# Why must the ion cloud of the restricted primitive model change sign beyond $\kappa_D d=\sqrt6$?

## Question

For ions of diameter $d$, Debye–Hückel theory puts a cloud of countercharge proportional to $e^{-\kappa_D r}/r$ outside the core $r=d$, where $\kappa_D$ is the inverse Debye length. This function has one sign at every concentration. Yet I have read that the charge density around an ion in the restricted primitive model cannot keep one sign once $\kappa_D d>\sqrt6$, and that below this value the decay constant of a cloud of that shape cannot be $\kappa_D$ itself.

How do these two statements follow from the model, and where does the 6 come from? What replaces $\kappa_D$? And at what concentration is the limit reached for a model of LiBr in acetonitrile?

## Answer

Under the premises listed below, the cloud has two fixed moments: its total charge cancels that of the central ion, and its charge-weighted mean square radius is $6/\kappa_D^2$. A one-signed cloud lying outside the core has a mean square radius larger than $d^2$, and comparing the two values gives the bound. Imposing the same two moments on a cloud of the form $e^{-\kappa r}/r$ fixes both its amplitude and its decay constant $\kappa$. I derive the moments first, then these two consequences.

### 1. Premises and conventions

SI units are used, and $\beta=1/k_BT$.

**Premise 1 (the model).** The restricted primitive model consists of two species of classical hard spheres with the same diameter $d$ and charges $q_\pm=\pm q$, with $q>0$. Each species has number density $n$, so the total density is $\rho=2n$. The solvent is a uniform continuum of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The pair potential is infinite for $r<d$ and equals $q_iq_j/(4\pi\varepsilon r)$ for $r>d$. Each charge sits at the centre of its sphere.

**Premise 2 (the state).** The system is an infinite, homogeneous, isotropic fluid in equilibrium at temperature $T$, and its pair functions are unchanged when the labels $+$ and $-$ are exchanged. The radial distribution functions therefore obey $g_{++}=g_{--}$ and $g_{+-}=g_{-+}$. The total correlation functions are $h_{ij}=g_{ij}-1$.

**Premise 3 (decay of correlations).** The $h_{ij}$ are piecewise continuous, and the integrals $\int r^2|h_{ij}|\,d^3r$ are finite.

The Fourier transform of a radial function is

$$\hat f(k)=\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r=\int f(r)\,\frac{\sin kr}{kr}\,d^3r ,$$

where the second form follows from averaging over directions. The direct correlation functions $c_{ij}$ are defined by the Ornstein–Zernike equation, which for $k>0$ reads

$$\hat h_{ij}=\hat c_{ij}+n\sum_{l=\pm}\hat c_{il}\,\hat h_{lj}. \tag{1}$$

**Premise 4 (long-range part of the direct correlations).** Each $c_{ij}$ is $-\beta$ times the Coulomb potential plus a remainder $c^s_{ij}$ whose transform stays bounded as $k\to0$. Since the transform of $1/r$ is $4\pi/k^2$, this means

$$\hat c_{ij}(k)=-\frac{\beta q_iq_j}{\varepsilon k^2}+\hat c^{\,s}_{ij}(k). \tag{2}$$

The remainder contains the effects of the hard cores and is not assumed to be small.

The Bjerrum length $\ell_B$, the Debye parameter $\kappa_D$ and the reduced variable $x$ are defined by

$$\ell_B=\frac{\beta q^2}{4\pi\varepsilon},\qquad \kappa_D^2=\frac{\beta\rho q^2}{\varepsilon}=8\pi\ell_Bn,\qquad x=\kappa_Dd. \tag{3}$$

At this stage $\kappa_D$ is a combination of the state variables, with no meaning yet as a decay constant. The Debye length is $\lambda_D=1/\kappa_D$.

### 2. The cloud and its moments

Fix a cation at the origin. The mean densities of the other cations and of the anions at distance $r$ are $ng_{++}(r)$ and $ng_{+-}(r)$, so the mean charge density around the cation is

$$\sigma(r)=qn\,[g_{++}(r)-g_{+-}(r)]=q\rho\,h_D(r),\qquad h_D=\tfrac12(h_{++}-h_{+-}).$$

By Premise 2 the cloud around an anion is the same with the opposite sign. It is convenient to divide by $-q$, so that countercharge counts as positive:

$$w(r)=-\frac{\sigma(r)}{q}=n\,[g_{+-}(r)-g_{++}(r)]=-\rho\,h_D(r). \tag{4}$$

Both distribution functions vanish inside the core, which gives the **core condition**

$$w(r)=0\quad\text{for } r<d. \tag{5}$$

Define the moments

$$M_0=\int w\,d^3r,\qquad M_2=\int r^2\,w\,d^3r ,$$

which exist by Premise 3, and the charge structure factor

$$S(k)=1+\rho\,\hat h_D(k)=1-\hat w(k).$$

The product $qS(k)$ is the transform of the central charge together with its cloud.

To connect $S$ with the moments, write

$$S(k)=1-M_0+k^2\int w(r)\,\frac{1}{k^2}\left(1-\frac{\sin kr}{kr}\right)d^3r .$$

For every real $u$ one has $0\le 1-(\sin u)/u\le u^2/6$, and the ratio of this expression to $u^2$ tends to $1/6$ as $u\to0$. The integrand is therefore bounded in magnitude by the integrable function $r^2|w|/6$ and tends to $r^2w/6$. The dominated convergence theorem gives

$$S(k)=1-M_0+\frac{M_2}{6}\,k^2+o(k^2). \tag{6}$$

This is where the 6 enters. It is the product of the 2 in the second-order term of $e^{-i\mathbf k\cdot\mathbf r}$ and the 3 in the directional average $\langle(\mathbf k\cdot\mathbf r)^2\rangle=k^2r^2/3$.

### 3. The two moment conditions

The $++$ and $+-$ components of (1), with the symmetry of Premise 2, are

$$\hat h_{++}=\hat c_{++}+n\,(\hat c_{++}\hat h_{++}+\hat c_{+-}\hat h_{+-}),$$

$$\hat h_{+-}=\hat c_{+-}+n\,(\hat c_{++}\hat h_{+-}+\hat c_{+-}\hat h_{++}).$$

On subtracting the second from the first, the terms in brackets factorise:

$$\hat h_{++}-\hat h_{+-}=(\hat c_{++}-\hat c_{+-})+n\,(\hat c_{++}-\hat c_{+-})(\hat h_{++}-\hat h_{+-}).$$

With $c_D=\tfrac12(c_{++}-c_{+-})$ and $\rho=2n$, this becomes $\hat h_D=\hat c_D+\rho\,\hat c_D\hat h_D$, which is equivalent to

$$S(k)\,[1-\rho\,\hat c_D(k)]=1 .$$

The Coulomb terms of $\hat c_{++}$ and $\hat c_{+-}$ in (2) are equal and opposite, so they add in the difference. With $c_D^s=\tfrac12(c^s_{++}-c^s_{+-})$ and the definition (3),

$$\rho\,\hat c_D(k)=-\frac{\kappa_D^2}{k^2}+\rho\,\hat c^{\,s}_D(k).$$

Substitution gives

$$S(k)=\frac{k^2}{\kappa_D^2+k^2\,[1-\rho\,\hat c^{\,s}_D(k)]}. \tag{7}$$

By Premise 4 the square bracket stays bounded as $k\to0$, so the denominator tends to $\kappa_D^2$ and

$$S(k)=\frac{k^2}{\kappa_D^2}+o(k^2).$$

Comparing the constant term and the $k^2$ term with those of (6) yields

$$M_0=1,\qquad M_2=\frac{6}{\kappa_D^2}. \tag{8}$$

These are the two Stillinger–Lovett conditions. The first says that the cloud carries the charge $-q$. The second says that its charge-weighted mean square radius is $6\lambda_D^2$. The remainder $\hat c^{\,s}_D$ has dropped out of both, so (8) holds at every density and temperature at which the four premises hold.

### 4. The root-six bound

Subtract $d^2$ times the first condition in (8) from the second, and use (5) to restrict the integral to the outside of the core:

$$\int_{r>d}(r^2-d^2)\,w(r)\,d^3r=\frac{6}{\kappa_D^2}-d^2=d^2\,\frac{6-x^2}{x^2}. \tag{9}$$

Suppose that $w$ has one sign. Because $M_0=1$, that sign is positive: $w\ge0$ everywhere, and $w>0$ on a region of nonzero volume outside the core. The weight $r^2-d^2$ is positive throughout the range of integration, so the left side of (9) is strictly positive. The right side must then be positive as well:

$$\boxed{\;w\text{ has one sign}\quad\Longrightarrow\quad \kappa_Dd<\sqrt6\;} \tag{10}$$

Equivalently, **for $\kappa_Dd\ge\sqrt6$ the charge density around an ion takes both signs.** By (4), there is then a range of distances in which $g_{++}>g_{+-}$, so that ions of like charge outnumber the counterions.

The bound also applies to monotonic screening. A cloud that is monotonic on $r>d$ has a limit as $r\to\infty$, and this limit is zero because $w$ is integrable. A function that tends monotonically to zero has one sign. Monotonic screening therefore requires $\kappa_Dd<\sqrt6$.

**The enclosed charge changes sign too.** Let $qQ(R)$ be the total charge within a sphere of radius $R$, the central ion included:

$$Q(R)=1-4\pi\int_0^R r^2w\,dr=4\pi\int_R^\infty r^2w\,dr .$$

The second form uses $M_0=1$. The function $Q$ is continuous, equals 1 for $R\le d$, and has the derivative $Q'=-4\pi R^2w$. Integration by parts gives

$$M_2=-\int_0^\infty R^2Q'\,dR=\big[-R^2Q\big]_0^\infty+2\int_0^\infty R\,Q\,dR .$$

The boundary term vanishes, since $R^2|Q(R)|\le\int_{r>R}r^2|w|\,d^3r$ and this tail tends to zero by Premise 3. The interval from $0$ to $d$ contributes $d^2$ to the last term, so

$$2\int_d^\infty R\,Q(R)\,dR=\frac{6}{\kappa_D^2}-d^2. \tag{11}$$

For $\kappa_Dd\ge\sqrt6$ the right side is zero or negative. Just outside the core $Q$ is positive by continuity, so it must be negative somewhere farther out. A sphere of that radius holds more countercharge than is needed to cancel the central ion, which is called overscreening. By Gauss's law the mean radial field is $qQ(R)/(4\pi\varepsilon R^2)$, so at that radius the field around a cation points inward.

### 5. A Yukawa cloud that obeys both moments

For this section add an assumption about the shape.

**Premise 5 (Yukawa cloud).** Outside the core,

$$w(r)=A\,\frac{e^{-\kappa r}}{r},$$

where the amplitude $A$ and the real decay constant $\kappa>0$ are to be determined. Write $y=\kappa d$ and $\lambda=1/\kappa$.

The moments require the integrals $J_p=\int_d^\infty r^pe^{-\kappa r}dr$. Starting from $J_0=e^{-y}/\kappa$, integration by parts gives the recursion $J_p=(d^pe^{-y}+pJ_{p-1})/\kappa$, and hence

$$J_1=\frac{e^{-y}}{\kappa^2}(1+y),\qquad J_2=\frac{e^{-y}}{\kappa^3}(2+2y+y^2),\qquad J_3=\frac{6e^{-y}}{\kappa^4}P(y),$$

with

$$P(y)=1+y+\frac{y^2}{2}+\frac{y^3}{6}.$$

The zeroth moment is $M_0=4\pi AJ_1$. Setting it equal to 1 gives $A=\kappa^2e^{y}/[4\pi(1+y)]$, so the normalised cloud is

$$w_y(r)=\frac{\kappa^2}{4\pi(1+y)}\,\frac{e^{-\kappa(r-d)}}{r},\qquad r>d. \tag{12}$$

Its second moment is

$$M_2=4\pi AJ_3=\frac{J_3}{J_1}=\frac{6}{\kappa^2}\,\frac{P(y)}{1+y}. \tag{13}$$

**The Debye–Hückel choice violates the second condition.** The cloud in the question is (12) with $\kappa=\kappa_D$, that is, $y=x$. The ratio of its second moment to the required value $6/\kappa_D^2$ is

$$\Gamma(x)=\frac{P(x)}{1+x}=1+\frac{x^2(3+x)}{6(1+x)}, \tag{14}$$

which exceeds 1 for every $x>0$. The Debye–Hückel cloud is thus too wide whenever the core has a finite size.

**The moment-consistent choice.** Equating (13) to $6/\kappa_D^2$ gives

$$\boxed{\;\kappa_D^2=\kappa^2\,\frac{1+y}{1+y+y^2/2+y^3/6},\qquad y=\kappa d\;} \tag{15}$$

After multiplication by $d^2$ and clearing of the denominator, this is a cubic equation for $y$ at given $x$:

$$(6-x^2)\,y^3+(6-3x^2)\,y^2-6x^2y-6x^2=0. \tag{16}$$

**Existence and uniqueness.** Splitting $P(y)=(1+y)+y^2(3+y)/6$ and using $(3+y)/(1+y)=1+2/(1+y)$ puts (13) in the form

$$\frac{M_2}{d^2}=m(y)\equiv1+\frac{6}{y^2}+\frac{2}{1+y}. \tag{17}$$

Relation (15) is then the equation $m(y)=6/x^2$. Both $y$-dependent terms of $m$ decrease strictly with $y$, so $m$ falls continuously from $+\infty$ at $y\to0$ to 1 at $y\to\infty$. There is consequently a single positive solution when $6/x^2>1$, and none when $6/x^2\le1$.

A moment-consistent Yukawa cloud thus exists for every $x<\sqrt6$, and it is positive and monotonically decreasing outside the core. It follows that the constant $\sqrt6$ in (10) cannot be lowered by any argument that uses no more than the core condition and the two moments.

**The screening length.** Multiplying $m(y)=6/x^2$ by $d^2/6$ gives

$$\lambda^2=\lambda_D^2-\frac{d^2}{6}-\frac{d^2}{3(1+y)} .$$

The last term lies between $-d^2/3$ and zero, so

$$\lambda_D^2-\frac{d^2}{2}<\lambda^2<\lambda_D^2-\frac{d^2}{6}. \tag{18}$$

The moment-consistent length $\lambda$ is therefore shorter than the Debye length. The cloud begins at $r=d$, and it has to decay faster than $e^{-\kappa_Dr}/r$ to keep its mean square radius at $6\lambda_D^2$.

**Dilute limit.** As $x\to0$ the solution $y$ tends to zero, and (15) gives

$$\frac{\kappa^2}{\kappa_D^2}=\frac{P(y)}{1+y}=1+\frac{y^2}{2}-\frac{y^3}{3}+O(y^4).$$

This shows that $y=x+O(x^3)$, so $y$ may be replaced by $x$ in the terms displayed. Taking the square root,

$$\frac{\kappa}{\kappa_D}=1+\frac{x^2}{4}-\frac{x^3}{6}+O(x^4). \tag{19}$$

The Debye–Hückel decay constant is recovered as $x\to0$, with no correction of first order in $x$.

**Approach to the bound.** As $x\to\sqrt6$ from below, $m(y)\to1$ and hence $y\to\infty$. In this limit $m(y)-1\sim2/y$, while $6/x^2-1\sim(6-x^2)/6$, so

$$y\sim\frac{12}{6-x^2}. \tag{20}$$

The length $\lambda=d/y$ tends to zero, and the cloud contracts onto a shell at $r=d$ whose mean square radius is $d^2$.

The ratio $\lambda/\lambda_D=x/y$ from (15) depends on $x$ alone and is plotted with the two bounds that follow from (18), the lower one being replaced by zero for $x>\sqrt2$. It leaves the Debye–Hückel value 1 along the lower bound and falls to zero at $x=\sqrt6$, beyond which no moment-consistent Yukawa cloud exists.

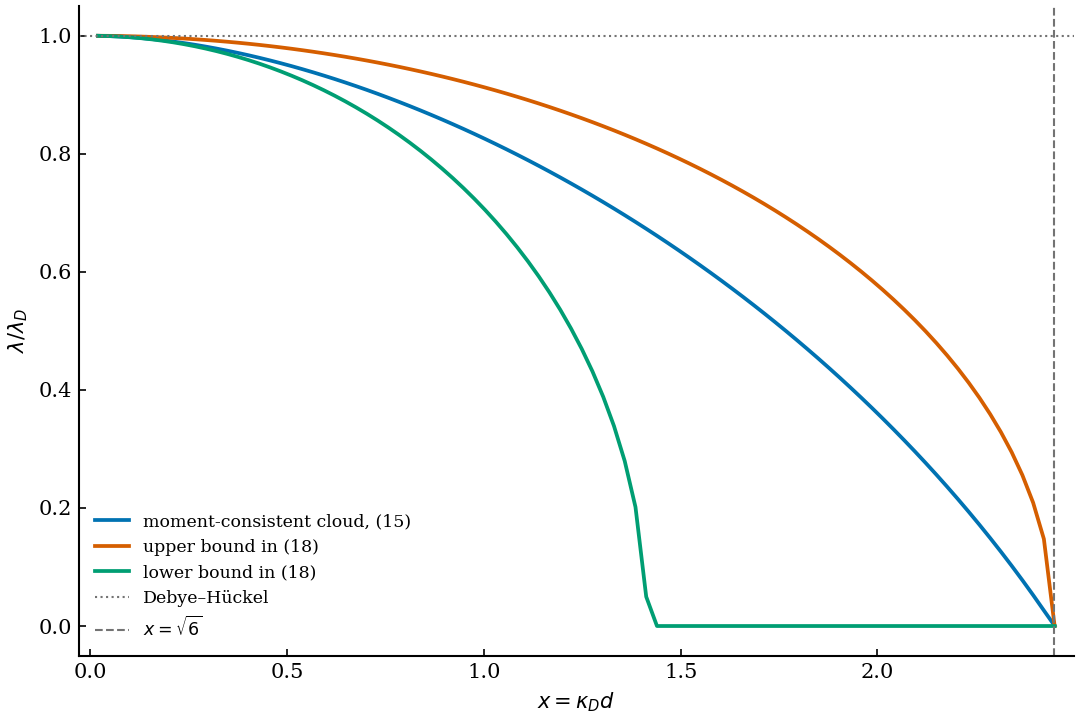

The contraction shows up in the contact values. Evaluate (12) just outside the core, and use (4) together with $n=x^2/(8\pi\ell_Bd^2)$ from (3):

$$\Delta g\equiv g_{+-}(d^+)-g_{++}(d^+)=\frac{2\ell_B}{d}\,\frac{y^2}{x^2(1+y)}. \tag{21}$$

At fixed $\ell_B/d$ this diverges as $x\to\sqrt6$. Since $g_{++}\ge0$, the contact value $g_{+-}(d^+)$ is at least $\Delta g$. If $g_{+-}(d^+)$ stays bounded along an isotherm up to $x=\sqrt6$, the cloud must therefore depart from the form of Premise 5 before the bound is reached.

### 6. What the two moments leave open

The implication (10) runs in one direction, as a family of trial clouds shows. Combine two normalised clouds (12), with $y=3$ and $y=2$:

$$w=(1+t)\,w_3-t\,w_2 .$$

This function satisfies the core condition and has $M_0=1$ for every $t$. From (17), $m(3)=13/6$ and $m(2)=19/6$, so $M_2/d^2=13/6-t$. The second condition in (8) is met by

$$t=\frac{13}{6}-\frac{6}{x^2}.$$

By (12), the ratio of the two components is $w_3/w_2=(27/16)\,e^{-(r-d)/d}$, which decreases monotonically from a value above 1. For $t>0$ the combination is therefore positive at contact and has a single zero, at

$$\frac{r_0}{d}=1+\ln\frac{27(1+t)}{16\,t}.$$

Beyond $r_0$ it stays negative and decays without oscillating.

For $x=2$ one finds $t=2/3$. This is a cloud that obeys both moments and changes sign although $x<\sqrt6$, so the core condition and the moments do not guarantee a one-signed cloud below the bound. For $x=3$ one finds $t=3/2$. This is a cloud above the bound with a single change of sign, so the same conditions do not imply an oscillating tail at large $r$.

The results thus have two ranges of validity. The moments (8), the bound (10) and the overscreening that follows from (11) rest on Premises 1 to 4. Relation (15) and its consequences (16) to (21) rest on Premise 5 in addition, and require $\kappa_Dd<\sqrt6$.

### 7. Numerical illustration: a model of LiBr in acetonitrile

Represent the solvent by a continuum with an assumed relative permittivity of 36, taken to be independent of concentration. Represent Li⁺ and Br⁻ by spheres carrying one elementary charge each, with an assumed common diameter $d$ of 0.5 nm, and take a temperature of 298 K. Every ion counts as one of the spheres, so $n=N_AC$ at molar salt concentration $C$. The numbers below belong to this model system.

The Bjerrum length from (3) is 1.56 nm. Setting $\kappa_D^2d^2=6$ in (3) gives the threshold density and concentration,

$$n_*=\frac{3}{4\pi\ell_Bd^2},\qquad C_*=\frac{n_*}{N_A},$$

so that $x=\sqrt{6\,C/C_*}$. Here $n_*$ is 0.613 nm⁻³ and $C_*$ is **1.02 mol/L**. At this concentration the Debye length $d/\sqrt6$ is 0.204 nm, and the spheres fill a volume fraction $\pi n_*d^3/3=d/(4\ell_B)$ of 0.0803.

For four concentrations below $C_*$, the table lists the positive root $y$ of (16), the two lengths, the excess factor $\Gamma$ of the Debye–Hückel second moment from (14), and the contact difference $\Delta g$ of the moment-consistent cloud from (21).

| $C$ (mol/L) | $x=\kappa_Dd$ | $y=\kappa d$ | $\lambda_D$ (nm) | $\lambda$ (nm) | $\Gamma$ | $\Delta g$ |
|---|---|---|---|---|---|---|
| 0.01 | 0.243 | 0.246 | 2.06 | 2.03 | 1.03 | 5.13 |
| 0.1 | 0.768 | 0.860 | 0.651 | 0.581 | 1.21 | 4.21 |
| 0.5 | 1.72 | 3.26 | 0.291 | 0.154 | 1.85 | 5.27 |
| 0.9 | 2.30 | 17.1 | 0.217 | 0.0293 | 2.42 | 19.0 |

The ratio $\lambda/\lambda_D$ falls from 0.987 in the first row to 0.135 in the last, where the cloud is contracting onto the core as described by (20).

At 1.5 mol/L, above the threshold, $x$ is 2.97 and (16) has no positive root. The second moment requires a root mean square radius $\sqrt6\,\lambda_D$ of 0.412 nm, which is less than the distance of closest approach, 0.5 nm. The common right side of (9) and (11) is then negative, equal to −0.0803 nm². Under Premises 1 to 4, both the charge density around an ion and the enclosed charge must change sign at this concentration.